Wigner-Seitz Fourier interpolation: limits and scaling

PREMISES
I take real harmonic constants Φ_ij(r) with a finite sum of magnitudes. The labels i, j include the Cartesian index, and r runs over the vectors from atom i to all lattice copies of atom j. My phase convention is

D_ij(q) = Σ_r Φ_ij(r) exp(iq·r)/√(M_i M_j),

with eigenvalues ω². A periodic supercell with translations T gives the cumulant constants C_ij(r) = Σ_T Φ_ij(r+T). I divide each C equally among the N_eq shortest vectors of its class {r+T}. The resulting matrix is Dᵂ.

- Grid: where exp(iq·T) = 1 for every T, all members of a class share one phase, so Dᵂ = D.
- Hermiticity: exchanging i and j while reversing r preserves Φ and maps shortest sets onto shortest sets.
- Symmetry: a crystal point operation that maps the set of T onto itself also preserves these sets, so Dᵂ transforms as D does.

THE BOUND
Regrouping by true vectors, with ⟨ ⟩ the mean over the shortest images r′ of r, I get

E_ij = Dᵂ_ij − D_ij = Σ_r Φ_ij(r) [⟨exp(iq·r′)⟩ − exp(iq·r)]/√(M_i M_j).

The bracket vanishes for r strictly inside the Wigner-Seitz cell centred on atom i. Elsewhere its modulus is at most 2. Hence

|E_ij| ≤ 2 Σ |Φ_ij(r)|/√(M_i M_j), summed over r on or beyond the boundary.

FOUR-CELL RING
My model is a semiconductor stack of identical atomic planes with spacing a, moving along their normal, with q along it too. Per atom I assume mass M = 28 amu and springs k₁ = 40 N/m and k₂ = 6 N/m to first and second neighbours. With θ = qa,

M D = 2k₁(1 − cos θ) + 2k₂(1 − cos 2θ).

Dimensional analysis gives M D/k₁ = F(θ, κ), κ = k₂/k₁. At fixed κ and θ, ω scales as √(k₁/M).

A ring of N cells, with N = 4, merges the neighbours +2 and −2 into C(2) = −2k₂. Equal halves restore both, so E = 0 at every q. At θ = π/4 I get ω = 2.76 × 10¹³ s⁻¹.

Putting all of C(2) on +2 instead adds −2i k₂ sin 2θ/M, which breaks Hermiticity. At θ = π/4 its modulus relative to D is κ/(κ + c), with c = 1 − 1/√2.
- κ ≪ c: (κ/c)(1 − κ/c).
- κ ≫ c: 1 − c/κ.
- The leading forms meet at κ = c = 0.293. Here κ = 0.150 and the ratio is 0.339.

RING SIZE
For N ≥ 4 the second-neighbour chain has E = 0. Below that:
- N = 3: E = −2k₂(cos θ − cos 2θ)/M. At θ = π this is 4k₂/M, equal to the bound, so the factor 2 cannot be lowered in general.
- N = 2: E = −4k₂ sin²θ/M.
- N = 1: every spring folds onto the self term, and E = −D.

A THIRD SPRING
I now add an assumed k₃ = 1 N/m, keeping N = 4. Neighbours ±3 fold onto ∓1:

E = −8k₃ sin²θ cos θ/M.

- θ ≪ 1: E ≈ −(8k₃/M) θ²(1 − 5θ²/6).
- δ = π/2 − θ, |δ| ≪ 1: E ≈ −(8k₃/M) δ(1 − 7δ²/6).
- The leading forms meet at θ = 0.849. The largest |E| is 16k₃/(3√3 M), first reached at cos θ = 1/√3, θ = 0.955.

That maximum is 6.62 × 10²⁵ s⁻², against a bound 4(k₂ + k₃)/M = 6.02 × 10²⁶ s⁻². The boundary pairs enter the bound but cancel in E.

With ρ = k₃/(k₁ + 4k₂), the ratio of interpolated to true sound speed is √[(1 + ρ)/(1 + 9ρ)].
- ρ ≪ 1: 1 − 4ρ.
- ρ ≫ 1: (1/3)[1 + 4/(9ρ)].
- The line 1 − 4ρ meets the plateau 1/3 at ρ = 1/6. Here ρ = 0.0156 and the ratio is 0.944.

LONG TAILS
For even N, h = N/2 and L = Na, I write the bound as four times KS/M, where K is the tail amplitude.

Exponential tail, Φ(n) = −K exp(−|n|s) for n ≠ 0, s = a/ξ:
S = exp(−L/2ξ)/(1 − exp(−s)).
- s ≪ 1: the prefactor is 1/s + 1/2.
- s ≫ 1: it is 1 + exp(−s).
- The leading forms meet at ξ = a.

Power tail, Φ(n) = −K|n|⁻ᵖ for n ≠ 0, p > 1:
- h ≫ p: Euler-Maclaurin summation gives S ≈ h¹⁻ᵖ/(p − 1) · [1 + (p − 1)/(2h)], so S falls as L¹⁻ᵖ.
- p ≫ h: S ≈ h⁻ᵖ[1 + (h/(h + 1))ᵖ].
- The leading forms meet at h = p − 1.

For assumed s = 0.5 and p = 4, the four-cell ring has S = 0.935 and 0.0823 respectively. At equal K the exponential bound is still the larger at N = 44 and is the smaller at N = 46.

How large must the ring be before an exponential tail gives a tighter bound than a power tail? The plot shows S against N for s = 0.5 and p = 4, as smooth curves through the values at even N. On the logarithmic scale the exponential tail falls along a straight line while the power tail flattens, and the two cross between N = 44 and N = 46.

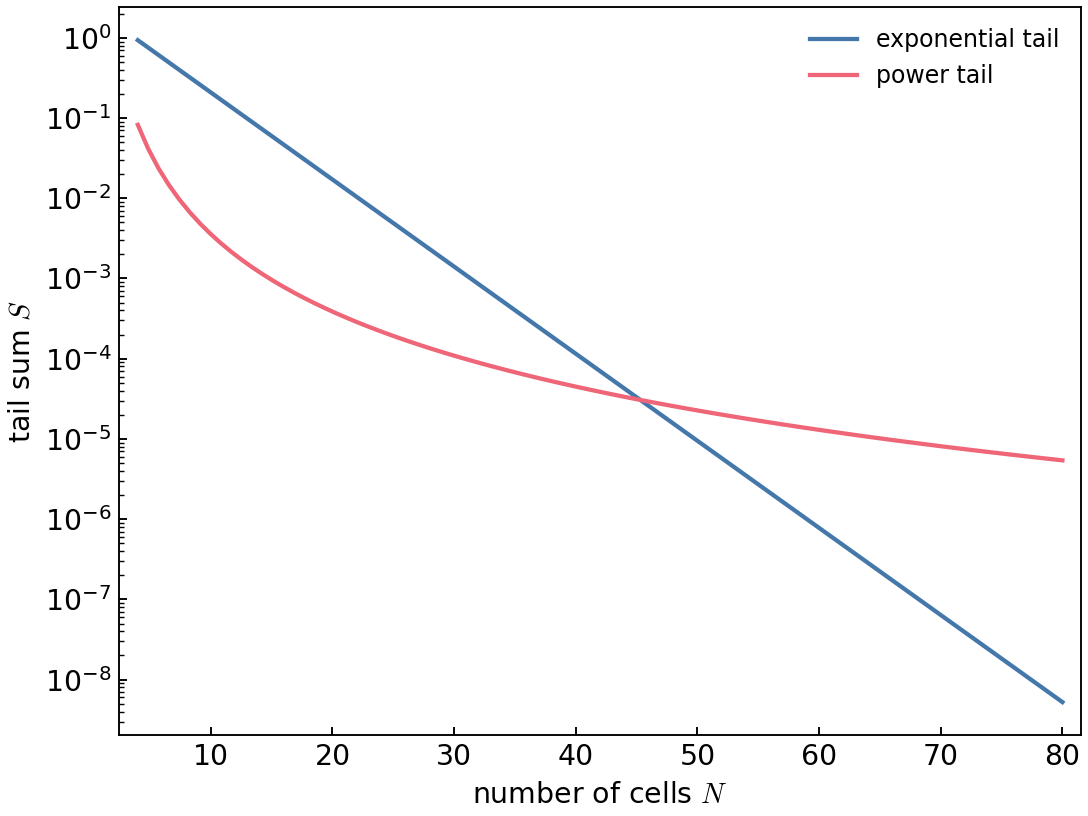

